## Unequal attenuation lengths in the Si 2p thickness of a bromosilyl layer

Let a Si(100) surface exposed to bromine carry a flat, uniform bromosilyl layer of thickness $d$, in which every Si atom is bound to Br and emits a shifted Si 2p line. Let $I_{\rm layer}$ be the summed area of all shifted components (SiBr, SiBr$_2$, SiBr$_3$) and $I_{\rm sub}$ the area of the unshifted line. With the Si density ratio $r=N_{\rm layer}/N_{\rm Si}$ and the emission angle $\theta$ from the normal, the thickness inferred from these areas is

$$d_0=\ell\cos\theta\,\ln(1+y),\qquad y=\frac{I_{\rm layer}}{r\,I_{\rm sub}}. \tag{1}$$

Equation (1) assumes a single electron attenuation length $\ell$ for layer and substrate. We drop this assumption, keeping $\ell$ for the substrate and giving the layer the length $q\ell$, with $q=1+\varepsilon$.

### Where the assumption enters

The other premises are retained. The interface is sharp, and the photon flux is constant over the emitting depth. Electrons travel in straight lines and are attenuated exponentially, without diffraction. Every Si atom has the same cross section and angular distribution of emission, and all components are detected with the same efficiency, so that both signals share one factor $K$.

Write $L=\ell\cos\theta$. Summing the emission over the depth $z$ gives

$$I_{\rm layer}=KN_{\rm layer}\int_0^d e^{-z/qL}\,dz=KN_{\rm layer}\,qL\left(1-e^{-d/qL}\right),$$

$$I_{\rm sub}=KN_{\rm Si}\,e^{-d/qL}\int_d^\infty e^{-(z-d)/L}\,dz=KN_{\rm Si}\,L\,e^{-d/qL}.$$

Their ratio is

$$y=q\left(e^{d/qL}-1\right), \tag{2}$$

and its inverse is

$$d=L\,g(q),\qquad g(q)=q\ln\left(1+\frac{y}{q}\right). \tag{3}$$

Setting $q=1$ recovers Eq. (1). The assumption thus enters Eq. (2) twice: in the exponent, which describes transmission through the layer, and in the prefactor, which compares the escape depths of the two materials.

### The first correction

The measured quantity $y$ is held fixed while $q$ varies. The derivatives of $g$ are

$$g'(q)=\ln\left(1+\frac yq\right)-\frac{y}{q+y},\qquad g''(q)=-\frac{y^2}{q\,(q+y)^2}. \tag{4}$$

Introduce the reduced thickness $x=d_0/L=\ln(1+y)$, for which $y/(1+y)=1-e^{-x}$. Taylor expansion about $q=1$ gives

$$\frac dL=x+\varepsilon\left[x-\left(1-e^{-x}\right)\right]-\frac{\varepsilon^2}{2}\left(1-e^{-x}\right)^2+O(\varepsilon^3).$$

The relative correction $\delta=(d-d_0)/d_0$ is therefore, to first order in $\varepsilon$,

$$\boxed{\;\delta_1=\varepsilon\left[1-\frac{1-e^{-x}}{x}\right]=\varepsilon\left(\frac x2-\frac{x^2}{6}+\dots\right)\;} \tag{5}$$

The first term in the square bracket comes from the exponent of Eq. (2) and the second from its prefactor. They cancel as $x\to0$: in that limit Eq. (2) becomes $y=d/L$, and the attenuation length of the layer drops out. For large $x$ the bracket tends to one, and the full fractional mismatch $\varepsilon$ passes into the thickness.

Equation (4) also supplies bounds. Since $\ln(1+u)>u/(1+u)$ for $u>0$, $g$ increases with $q$, so Eq. (1) underestimates the thickness when the layer has the longer attenuation length and overestimates it in the opposite case. Since $g\to y$ as $q\to\infty$, any value of $q$ satisfies

$$\delta<\frac yx-1. \tag{6}$$

Finally, $g''$ is negative and its magnitude falls as $q$ grows. For $\varepsilon>0$, Taylor's theorem with the Lagrange remainder then gives

$$0<\delta_1-\delta<B,\qquad B=\frac{\varepsilon^2\left(1-e^{-x}\right)^2}{2x}. \tag{7}$$

### Size for the bromosilyl layer

Take a model layer with the assumed values $d$ = 0.5 nm, $r$ = 0.4 and $\varepsilon$ = 0.2. Two substrate attenuation lengths are assumed, 3.0 nm and 0.5 nm, to represent a deeply probing and a surface-sensitive measurement. The results below belong to this model. For each geometry Eq. (2) gives the intensity ratio that would be recorded, and Eq. (1) converts it into $d_0$.

| $\ell$ (nm) | $\theta$ | $I_{\rm layer}/I_{\rm sub}$ | $x$ | $d_0$ (nm) | $\delta_1$ (%) | $\delta$ (%) | $B$ (%) |
|---|---|---|---|---|---|---|---|
| 3.0 | 0° | 0.0715 | 0.164 | 0.493 | 1.56 | 1.32 | 0.28 |
| 3.0 | 60° | 0.154 | 0.325 | 0.488 | 2.93 | 2.52 | 0.47 |
| 0.5 | 0° | 0.624 | 0.940 | 0.470 | 7.04 | 6.33 | 0.79 |
| 0.5 | 60° | 2.06 | 1.82 | 0.454 | 10.78 | 10.07 | 0.77 |

In each row the first-order value exceeds the full correction by less than $B$, as Eq. (7) requires.

The reduced thickness $x$ is varied in the figure at fixed $\varepsilon$ = 0.2, to compare the full correction $\delta$ from Eq. (3) with the first-order value $\delta_1$ from Eq. (5). Both vanish for small $x$ and approach the full mismatch of 20% for large $x$, with $\delta_1$ slightly above $\delta$ throughout. The four geometries of the table lie on the rise between these limits, where a more surface-sensitive measurement needs a larger correction.

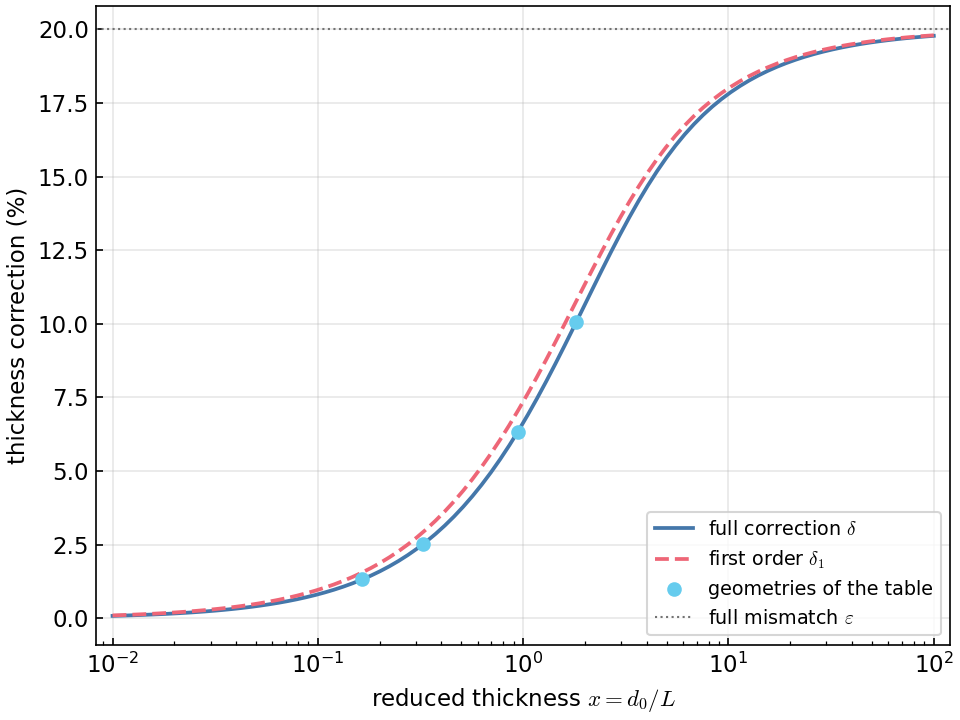

In the first row a mismatch of 20% in attenuation length changes the thickness by 1.3%, less than a tenth of the mismatch. At that intensity ratio, Eq. (6) limits the correction to 8.7% however transparent the layer is made. This insensitivity depends on using the substrate's attenuation length in Eq. (1). Inserting the layer's length instead returns $qd_0$, which exceeds the true thickness by 18%.

In the last row the correction reaches 10%, about half of the mismatch. Because $\delta$ depends on $x$, the mismatch also makes the inferred thickness depend on angle. With $\ell$ = 0.5 nm, $d_0$ falls from 0.470 nm at normal emission to 0.454 nm at 60°, although the model layer is uniform and its thickness is fixed.